\section*{Premises and conventions}

I want to recover the frequency of a zone-centre phonon in a heavily doped semiconductor from the maximum and the minimum of its Raman line. For that I need a definition of this frequency that does not refer to the shape of the line, so I start from a Hamiltonian. I write all energies as wavenumbers, measure them from the ground state of the crystal, and count the Stokes shift $\omega$ as positive. Widths are full widths at half maximum.

\emph{Premise 1: states.} I keep three kinds of excited state. The first is a single one-phonon state $|p\rangle$ of bare frequency $\omega_b$. The second is a continuum $|e_x\rangle$ of electronic excitations of the free carriers, with energy $x$, which overlaps the phonon. The third is a continuum $|a_y\rangle$ of other states, with energy $y$, into which the phonon can decay. The three kinds are mutually orthogonal, $|p\rangle$ has unit norm, and each continuum is normalised to a delta function of its energy.

\emph{Premise 2: couplings.} The phonon couples to the two continua through real, smooth functions $v(x)$ and $w(y)$, and the continua do not couple to each other:
\begin{equation}
\begin{split}
H={}&\omega_b|p\rangle\langle p|+\int x\,|e_x\rangle\langle e_x|\,dx+\int y\,|a_y\rangle\langle a_y|\,dy\\
&+\left[\int v(x)\,|e_x\rangle\langle p|\,dx+\int w(y)\,|a_y\rangle\langle p|\,dy+\mathrm{h.c.}\right].
\end{split}
\label{eq:H}
\end{equation}
I take the self-energy that the third kind of state gives the phonon to be a constant $-i\gamma/2$ with $\gamma\ge0$. Any real part of it is counted in $\omega_b$.

\emph{Premise 3: Raman amplitudes.} The crystal starts in its ground state. Light scattering reaches the phonon with a real amplitude $t_p$ and the electronic continuum with a real, smooth amplitude $t(x)$, and it does not reach the states $|a_y\rangle$ directly. The Raman operator therefore turns the ground state into
\begin{equation}
|T\rangle=t_p|p\rangle+\int t(x)\,|e_x\rangle\,dx .
\label{eq:T}
\end{equation}
Neither $v$ nor $t$ vanishes in the region of the line.

\emph{Premise 4: signal.} The scattering rate follows the golden rule. The recorded signal is $I(\omega)=K\,S(\omega)+B_0$, where $K>0$ and the background $B_0$ are constants, and
\begin{equation}
S(\omega)=\sum_n|\langle n|T\rangle|^2\,\delta(\omega-\omega_n)
=-\frac1\pi\,\mathrm{Im}\,\langle T|(\omega+i0-H)^{-1}|T\rangle .
\label{eq:S}
\end{equation}
The sum runs over the eigenstates $|n\rangle$ of $H$, with energies $\omega_n$. The second form follows from the Sokhotski--Plemelj formula, $1/(\xi+i0)=\mathcal P(1/\xi)-i\pi\delta(\xi)$, in which $\mathcal P$ denotes the principal value.

A fifth premise, on slow variation across the line, enters when I need it.

\section*{Solving for the resolvent}

For $z$ in the upper half plane I solve $(z-H)|\psi\rangle=|T\rangle$ with
\begin{equation}
|\psi\rangle=\alpha|p\rangle+\int\beta(x)|e_x\rangle\,dx+\int\chi(y)|a_y\rangle\,dy .
\end{equation}
Projecting on the three kinds of state and using \eqref{eq:H} and \eqref{eq:T}, I get
\begin{equation}
\begin{aligned}
(z-\omega_b)\,\alpha-\int v\beta\,dx-\int w\chi\,dy&=t_p,\\
(z-x)\,\beta(x)-v(x)\,\alpha&=t(x),\\
(z-y)\,\chi(y)-w(y)\,\alpha&=0 .
\end{aligned}
\label{eq:linear}
\end{equation}
The last two lines give $\beta=(t+v\alpha)/(z-x)$ and $\chi=w\alpha/(z-y)$. When I put these into the first line, the integral $\int w^2\,dy/(z-y)$ appears, and this is the self-energy that Premise 2 sets to $-i\gamma/2$. For the electronic continuum I define
\begin{equation}
\Sigma(z)=\int\frac{v^2\,dx}{z-x},\qquad
\Lambda(z)=\int\frac{v\,t\,dx}{z-x},\qquad
\Pi(z)=\int\frac{t^2\,dx}{z-x}.
\end{equation}
The first line of \eqref{eq:linear} then reads $(z-\omega_b-\Sigma+i\gamma/2)\,\alpha=t_p+\Lambda$. The matrix element that I need is $\langle T|\psi\rangle=t_p\alpha+\int t\beta\,dx=\Pi+(t_p+\Lambda)\,\alpha$, so
\begin{equation}
\langle T|(z-H)^{-1}|T\rangle=\Pi(z)+\frac{[t_p+\Lambda(z)]^2}{z-\omega_b-\Sigma(z)+i\gamma/2}.
\label{eq:resolvent}
\end{equation}
The first term is the electronic scattering without the phonon. The second is the phonon propagator multiplied by the square of an amplitude that contains both the direct path $t_p$ and the path $\Lambda$ through the continuum.

\section*{The line shape}

I now let $z\to\omega+i0$ with $\omega$ inside the electronic continuum. The Sokhotski--Plemelj formula gives
\begin{equation}
\Sigma=\Delta-i\pi v^2,\qquad \Lambda=\lambda-i\pi v t,\qquad \mathrm{Im}\,\Pi=-\pi t^2,
\end{equation}
where $v$ and $t$ are taken at $x=\omega$ and the real parts are
\begin{equation}
\Delta(\omega)=\mathcal P\!\int\frac{v^2\,dx}{\omega-x},\qquad
\lambda(\omega)=\mathcal P\!\int\frac{v\,t\,dx}{\omega-x}.
\label{eq:realparts}
\end{equation}
I introduce the electronic width, the total width and their ratio,
\begin{equation}
\Gamma_e=2\pi v^2,\qquad \Gamma=\Gamma_e+\gamma,\qquad \eta=\frac{\Gamma_e}{\Gamma},
\end{equation}
together with a reduced frequency and an asymmetry parameter,
\begin{equation}
\epsilon=\frac{2\,[\omega-\omega_b-\Delta(\omega)]}{\Gamma},\qquad
q=\frac{t_p+\lambda(\omega)}{\pi v t}.
\label{eq:defs}
\end{equation}
Reversing the sign of $|p\rangle$ reverses $t_p$, $v$ and $\lambda$ together, and reversing the sign of the states $|e_x\rangle$ reverses $v$ and $t$ together. Neither change affects $q$, whose sign is thus fixed once $\epsilon$ is chosen to increase with the Stokes shift.

With these definitions the numerator of the second term in \eqref{eq:resolvent} is $(\pi vt)^2(q-i)^2$ and its denominator is $(\Gamma/2)(\epsilon+i)$. Their quotient is $\pi t^2\eta\,(q-i)^2/(\epsilon+i)$. Multiplying above and below by $\epsilon-i$, I find
\begin{equation}
\mathrm{Im}\,\frac{(q-i)^2}{\epsilon+i}
=\frac{\mathrm{Im}\,[(q^2-1-2iq)(\epsilon-i)]}{1+\epsilon^2}
=-\frac{q^2-1+2q\epsilon}{1+\epsilon^2}.
\end{equation}
Since $q^2-1+2q\epsilon=(q+\epsilon)^2-(1+\epsilon^2)$, equation \eqref{eq:S} becomes
\begin{equation}
S=t^2\,[\,1-\eta+\eta f(\epsilon)\,],\qquad
f(\epsilon)=\frac{(q+\epsilon)^2}{1+\epsilon^2}.
\label{eq:fano}
\end{equation}
The function $f$ is the Fano profile. Up to this point $t$, $\eta$, $\Gamma$ and $q$ may all depend on $\omega$.

\emph{Premise 5: slow variation.} Over a window that contains the line and both of its extrema, I treat $v$, $t$, $\Delta$ and $\lambda$ as constants. I evaluate them at the frequency $\omega_0$ that solves
\begin{equation}
\omega_0=\omega_b+\Delta(\omega_0),
\label{eq:w0}
\end{equation}
and I assume that there is one such frequency in the window and that $q\neq0$ there. The signal is then
\begin{equation}
I(\omega)=B+C\,f(\epsilon),\qquad \epsilon=\frac{2(\omega-\omega_0)}{\Gamma},
\label{eq:signal}
\end{equation}
with $C=K\eta t^2>0$ and $B=B_0+K(1-\eta)t^2$. The damping $\gamma$ widens the line and adds to its floor, but it leaves $q$ and the form of $f$ unchanged.

\section*{What I mean by the phonon frequency}

Putting $t_p=1$ and $t=0$ in \eqref{eq:resolvent} gives the propagator of the phonon itself. Under Premise 5 it is $1/(\omega-\omega_0+i\Gamma/2)$, with a pole at $\omega_0-i\Gamma/2$. The weight of the state $|p\rangle$ is therefore distributed over frequency as
\begin{equation}
A_p(\omega)=-\frac1\pi\,\mathrm{Im}\,\frac{1}{\omega-\omega_0+i\Gamma/2}
=\frac{\Gamma/2\pi}{(\omega-\omega_0)^2+\Gamma^2/4}.
\end{equation}
This is a symmetric Lorentzian of centre $\omega_0$ and width $\Gamma$. Both are set by $H$ and contain no Raman amplitude. I call $\omega_0$ the true, or renormalised, phonon frequency. It differs from the bare frequency by the shift $\Delta(\omega_0)$ that the carriers produce. The parameter $q$, on the other hand, contains the ratio $t_p/t$, so any feature whose position depends on $q$ depends on the probe as well as on the phonon.

\section*{The extrema}

Differentiating $f$, I obtain
\begin{equation}
f'(\epsilon)=\frac{2(q+\epsilon)(1+\epsilon^2)-2\epsilon(q+\epsilon)^2}{(1+\epsilon^2)^2}
=\frac{2(q+\epsilon)(1-q\epsilon)}{(1+\epsilon^2)^2}.
\label{eq:slope}
\end{equation}
There are two stationary points, $\epsilon=-q$ and $\epsilon=1/q$. At the first, $f=0$, and this is the global minimum because $f$ is nowhere negative. For the second I use the identity
\begin{equation}
1+q^2-f(\epsilon)=\frac{(1-q\epsilon)^2}{1+\epsilon^2}\ge0,
\end{equation}
which shows that $\epsilon=1/q$ is the global maximum and that $f=1+q^2$ there. On the frequency axis the two points are
\begin{equation}
\omega_{\max}=\omega_0+\frac{\Gamma}{2q},\qquad
\omega_{\min}=\omega_0-\frac{q\Gamma}{2}.
\label{eq:extrema}
\end{equation}
Their signed separation is
\begin{equation}
D=\omega_{\max}-\omega_{\min}=\frac{\Gamma}{2}\left(q+\frac1q\right).
\label{eq:D}
\end{equation}
Thus $D$ has the sign of $q$, and $|D|=\Gamma\,|q+1/q|/2$. Because $|q+1/q|\ge2$, the separation is at least $\Gamma$, with equality at $|q|=1$.

By \eqref{eq:extrema}, $\omega_0$ lies strictly between the extrema, and for no finite $q$ does the peak mark it. The displacement of the peak from the bare frequency is
\begin{equation}
\omega_{\max}-\omega_b=\Delta(\omega_0)+\frac{\Gamma}{2q}.
\label{eq:apparent}
\end{equation}
If $q$ and $\Delta$ have opposite signs and $\Gamma/(2|q|)>|\Delta|$, the peak moves in the direction opposite to the phonon. The midpoint of the extrema,
\begin{equation}
\omega_{\mathrm{mid}}=\frac{\omega_{\max}+\omega_{\min}}{2}=\omega_0+\frac{\Gamma}{4}\left(\frac1q-q\right),
\label{eq:mid}
\end{equation}
also misses $\omega_0$ unless $|q|=1$.

Multiplying and dividing the two offsets in \eqref{eq:extrema}, I get
\begin{equation}
\Gamma=2\sqrt{(\omega_{\max}-\omega_0)(\omega_0-\omega_{\min})},\qquad
q=\mathrm{sgn}(D)\sqrt{\frac{\omega_0-\omega_{\min}}{\omega_{\max}-\omega_0}} .
\label{eq:offsets}
\end{equation}
For any trial $\omega_0$ between the extrema, these formulas supply a $\Gamma$ and a $q$ that reproduce both positions. The two positions alone therefore do not determine $\omega_0$, and I need one more piece of information from the intensities.

\section*{First inversion: a lever rule}

The profile \eqref{eq:signal} has three characteristic levels. They are the minimum, the plateau $I_c$ that it approaches as $|\epsilon|\to\infty$, where $f\to1$, and the maximum:
\begin{equation}
I_{\min}=B,\qquad I_c=B+C,\qquad I_{\max}=B+C(1+q^2).
\end{equation}
I can read the plateau without leaving the window. The condition $f=1$ means $q^2+2q\epsilon=1$, whose one solution is $\epsilon=(1/q-q)/2$. By \eqref{eq:mid} this is the midpoint of the extrema, so
\begin{equation}
I_c=I(\omega_{\mathrm{mid}}).
\label{eq:plateau}
\end{equation}
Differences of the levels remove $B$, and a ratio of differences removes $C$:
\begin{equation}
u\equiv\frac{I_c-I_{\min}}{I_{\max}-I_{\min}}=\frac{1}{1+q^2}.
\label{eq:u}
\end{equation}
Now \eqref{eq:D} can be written $D=(1+q^2)\,\Gamma/(2q)$, so $uD=\Gamma/(2q)$, which is the offset of the peak. Subtracting it, I reach the result
\begin{equation}
\boxed{\;\omega_0=\omega_{\max}-u\,(\omega_{\max}-\omega_{\min})
=\frac{q^2\,\omega_{\max}+\omega_{\min}}{1+q^2}\;}
\label{eq:lever}
\end{equation}
The phonon frequency is the mean of the two extremal positions, weighted by their heights above and below the plateau, $I_{\max}-I_c=Cq^2$ and $I_c-I_{\min}=C$. Solving \eqref{eq:u} for $q$, with the sign taken from $D$, and using $\Gamma=2quD$, I also get
\begin{equation}
q=\mathrm{sgn}(D)\sqrt{\frac{1-u}{u}},\qquad \Gamma=2|D|\sqrt{u(1-u)} .
\label{eq:qGamma}
\end{equation}
Small errors in the two positions and in $u$ propagate through \eqref{eq:lever} as
\begin{equation}
\delta\omega_0=(1-u)\,\delta\omega_{\max}+u\,\delta\omega_{\min}-D\,\delta u .
\end{equation}

\section*{Second inversion: the chord}

I draw the straight line from the minimum of the spectrum to its maximum. The map from $(\epsilon,f)$ to $(\omega,I)$ is a shift and a rescaling of each axis, so it preserves straight lines and their crossings, and I can work in the reduced variables. The line through $(-q,0)$ and $(1/q,\,1+q^2)$ has slope $q$ and equation $g(\epsilon)=q(q+\epsilon)$. The difference between the profile and this chord is
\begin{equation}
f-g=(q+\epsilon)\,\frac{q+\epsilon-q(1+\epsilon^2)}{1+\epsilon^2}
=\frac{\epsilon\,(q+\epsilon)(1-q\epsilon)}{1+\epsilon^2}.
\label{eq:chord}
\end{equation}
It vanishes at the two ends of the chord and at one further point, $\epsilon=0$. Hence \emph{the chord joining the extrema crosses the spectrum at the true phonon frequency}. The construction uses no value of $B$, $C$, $q$ or $\Gamma$, and once it has given $\omega_0$, the width and the asymmetry follow from \eqref{eq:offsets}.

\section*{Relaxing two of the premises}

\emph{Linear drift of the real parts.} I keep $v$ and $t$ constant but let $\Delta$ and $\lambda$ vary linearly across the window, with slopes $\Delta'<1$ and $\lambda'$. From \eqref{eq:defs} and \eqref{eq:w0},
\begin{equation}
\epsilon=\frac{2(\omega-\omega_0)}{\tilde\Gamma},\qquad
\tilde\Gamma=\frac{\Gamma}{1-\Delta'} .
\label{eq:Gtilde}
\end{equation}
The pole of the propagator moves to $\omega_0-i\tilde\Gamma/2$, so its real part is still $\omega_0$. The asymmetry parameter becomes $q_0+\kappa\epsilon$, where $q_0$ is its value at $\omega_0$ and $\kappa=\lambda'\tilde\Gamma/(2\pi vt)$. For $\kappa\neq-1$,
\begin{equation}
\frac{(q_0+\kappa\epsilon+\epsilon)^2}{1+\epsilon^2}
=(1+\kappa)^2\,\frac{(\tilde q+\epsilon)^2}{1+\epsilon^2},\qquad
\tilde q=\frac{q_0}{1+\kappa}.
\label{eq:qtilde}
\end{equation}
The signal again has the form \eqref{eq:signal}, with the same $\omega_0$ and with $C$ multiplied by $(1+\kappa)^2$. The chord, and the lever rule with the plateau read from \eqref{eq:plateau}, therefore still return $\omega_0$. The width and asymmetry that they return are $\tilde\Gamma$ and $\tilde q$.

\emph{A sloping background.} I return to Premise 5 and add a term $b\,(\omega-\omega_0)$ to the signal. In reduced form the spectrum is $f+s\epsilon$ with $s=b\Gamma/(2C)$, and I work to first order in $s$. From \eqref{eq:slope}, the curvatures at the extrema are
\begin{equation}
f''(-q)=\frac{2}{1+q^2},\qquad f''(1/q)=-\frac{2q^4}{1+q^2}.
\end{equation}
Each stationary point moves by $-s/f''$, which gives
\begin{equation}
\delta\epsilon_{\min}=-\frac{s(1+q^2)}{2},\qquad
\delta\epsilon_{\max}=\frac{s(1+q^2)}{2q^4}.
\end{equation}
Subtracting $s\epsilon$ from both the spectrum and its chord does not move their crossing. I may therefore use the chord of $f$ itself between the displaced points. Since $f$ is stationary there, the heights of these points are unchanged to first order. The chord then changes by a linear function $\delta g$ that equals $-q\,\delta\epsilon_{\min}$ at $\epsilon=-q$ and $-q\,\delta\epsilon_{\max}$ at $\epsilon=1/q$. Interpolating to $\epsilon=0$ with the weights of \eqref{eq:lever},
\begin{equation}
\delta g(0)=-q\,[\,u\,\delta\epsilon_{\min}+(1-u)\,\delta\epsilon_{\max}]
=\frac{qs}{2}\left(1-\frac1{q^2}\right).
\end{equation}
Near $\epsilon=0$, equation \eqref{eq:chord} gives $f-g\simeq q\epsilon$, so the crossing moves to $\epsilon=\delta g(0)/q$. The chord estimate $\omega_{\mathrm{ch}}$ is thus displaced by
\begin{equation}
\omega_{\mathrm{ch}}-\omega_0=\frac{s\Gamma}{4}\left(1-\frac{1}{q^2}\right)
\end{equation}
to first order in the slope, and this displacement vanishes at $|q|=1$.

\section*{Numerical illustration: a model of heavily boron-doped diamond}

For the bare frequency I take the compiled transverse optical frequency of diamond, $\omega_b=1332$~cm$^{-1}$ (listed in arXiv:cond-mat/0412643, temperature not stated). I assume that boron doping acts on the phonon through the continuum of hole excitations and leaves $\omega_b$ unchanged. I model that continuum by constant $v$ and $t$ on $0<x<W$. The assumed parameters are $W=4000$~cm$^{-1}$, $\Gamma_e=20$~cm$^{-1}$, $\gamma=4$~cm$^{-1}$ and a direct amplitude ratio $q_b\equiv t_p/(\pi vt)=2$. All the results below belong to this model. I choose the intensity scale $Kt^2=1$ and set $B_0=0$.

The principal values \eqref{eq:realparts} now reduce to one logarithm:
\begin{equation}
\ell(\omega)=\mathcal P\!\int_0^W\frac{dx}{\omega-x}=\ln\frac{\omega}{W-\omega},\qquad
\Delta=\frac{\Gamma_e}{2\pi}\,\ell,\qquad q=q_b+\frac{\ell}{\pi}.
\label{eq:flat}
\end{equation}
The total width is $\Gamma=24.0$~cm$^{-1}$, and $\eta=0.833$. Solving \eqref{eq:w0} gives
\begin{equation}
\omega_0=1329.78\ \mathrm{cm}^{-1},\qquad
\Delta(\omega_0)=-2.22\ \mathrm{cm}^{-1},\qquad
q_0=1.778.
\end{equation}
With the parameters frozen at $\omega_0$, equation \eqref{eq:extrema} puts the maximum at $1336.53$~cm$^{-1}$ and the minimum at $1308.44$~cm$^{-1}$.

To test the inversions on a spectrum that does not have Premise 5 built in, I evaluate \eqref{eq:fano} with the full frequency dependence \eqref{eq:flat} and locate its extrema numerically. The three readings are
\begin{equation}
\begin{aligned}
\omega_{\max}&=1336.58\ \mathrm{cm}^{-1}, & I_{\max}&=3.642,\\
\omega_{\min}&=1308.46\ \mathrm{cm}^{-1}, & I_{\min}&=0.167,\\
\omega_{\mathrm{mid}}&=1322.52\ \mathrm{cm}^{-1}, & I_c&=1.007.
\end{aligned}
\end{equation}
From them I get $D=28.12$~cm$^{-1}$ and $u=0.2419$, so the correction to the peak position is $uD=6.80$~cm$^{-1}$. Equation \eqref{eq:qGamma} returns a width of $24.09$~cm$^{-1}$ and an asymmetry of $1.770$.

I compare these two values with the linear-drift formulas. Here $\ell'=W/[\omega_0(W-\omega_0)]$, so $\Delta'=\Gamma_e\ell'/(2\pi)=0.00359$ and $\kappa=\ell'\tilde\Gamma/(2\pi)=0.00432$. Equations \eqref{eq:Gtilde} and \eqref{eq:qtilde} then give $\tilde\Gamma=24.09$~cm$^{-1}$ and $\tilde q=1.770$, in agreement with the values read from the spectrum.

Where on this asymmetric line does the phonon frequency lie? I plot the spectrum \eqref{eq:fano} with the full frequency dependence \eqref{eq:flat}, for $\Gamma_e=20$~cm$^{-1}$, $\gamma=4$~cm$^{-1}$ and $q_b=2$, together with the chord joining its extrema, which I continue horizontally at the levels $I_{\min}$ and $I_{\max}$. The chord crosses the rising flank at $\omega_0=1329.78$~cm$^{-1}$, below the bare frequency $\omega_b$, although the peak lies above $\omega_b$.

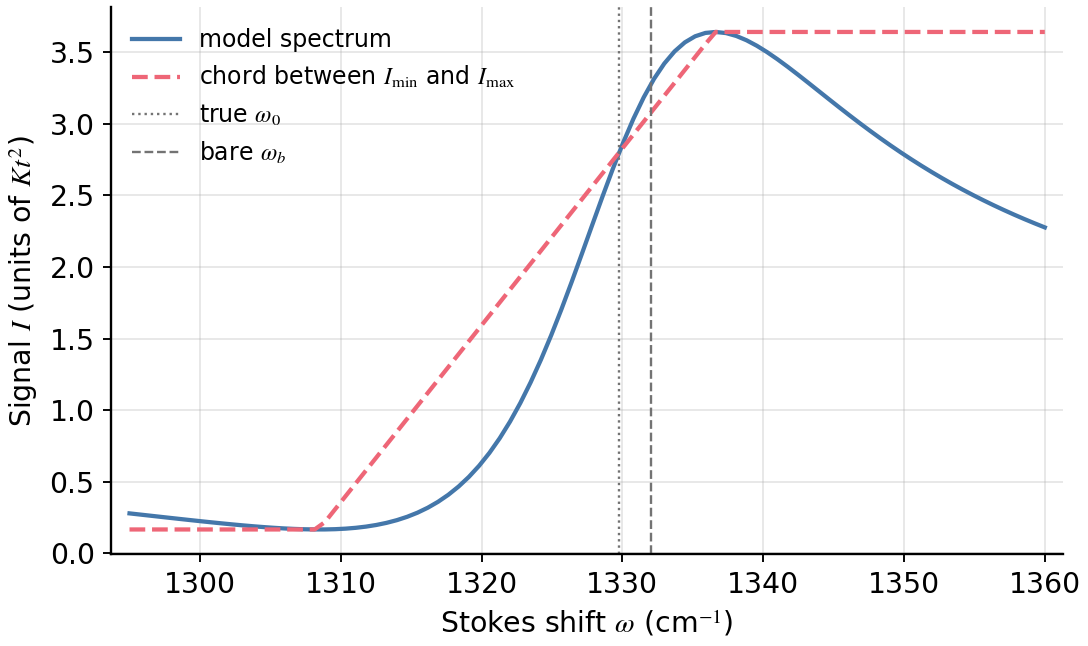

The table lists each estimate of the phonon frequency and the carrier-induced shift that I would infer from it.

\begin{center}
\begin{tabular}{lcc}
\hline
Estimate & Frequency (cm$^{-1}$) & Shift from $\omega_b$ (cm$^{-1}$)\\
\hline
Peak position & $1336.58$ & $4.58$\\
Midpoint of the extrema & $1322.52$ & $-9.48$\\
Lever rule \eqref{eq:lever} & $1329.78$ & $-2.22$\\
Chord crossing & $1329.78$ & $-2.22$\\
True $\omega_0$ from \eqref{eq:w0} & $1329.78$ & $-2.22$\\
\hline
\end{tabular}
\end{center}

The lever rule and the chord each recover $\omega_0$ with an error of less than a thousandth of the offset of the peak. The model also meets the condition stated after \eqref{eq:apparent}, since $q_0>0$, $\Delta<0$ and $\Gamma/(2q_0)>|\Delta|$. Its Raman peak lies $4.58$~cm$^{-1}$ above the bare frequency, while its phonon has softened by $2.22$~cm$^{-1}$.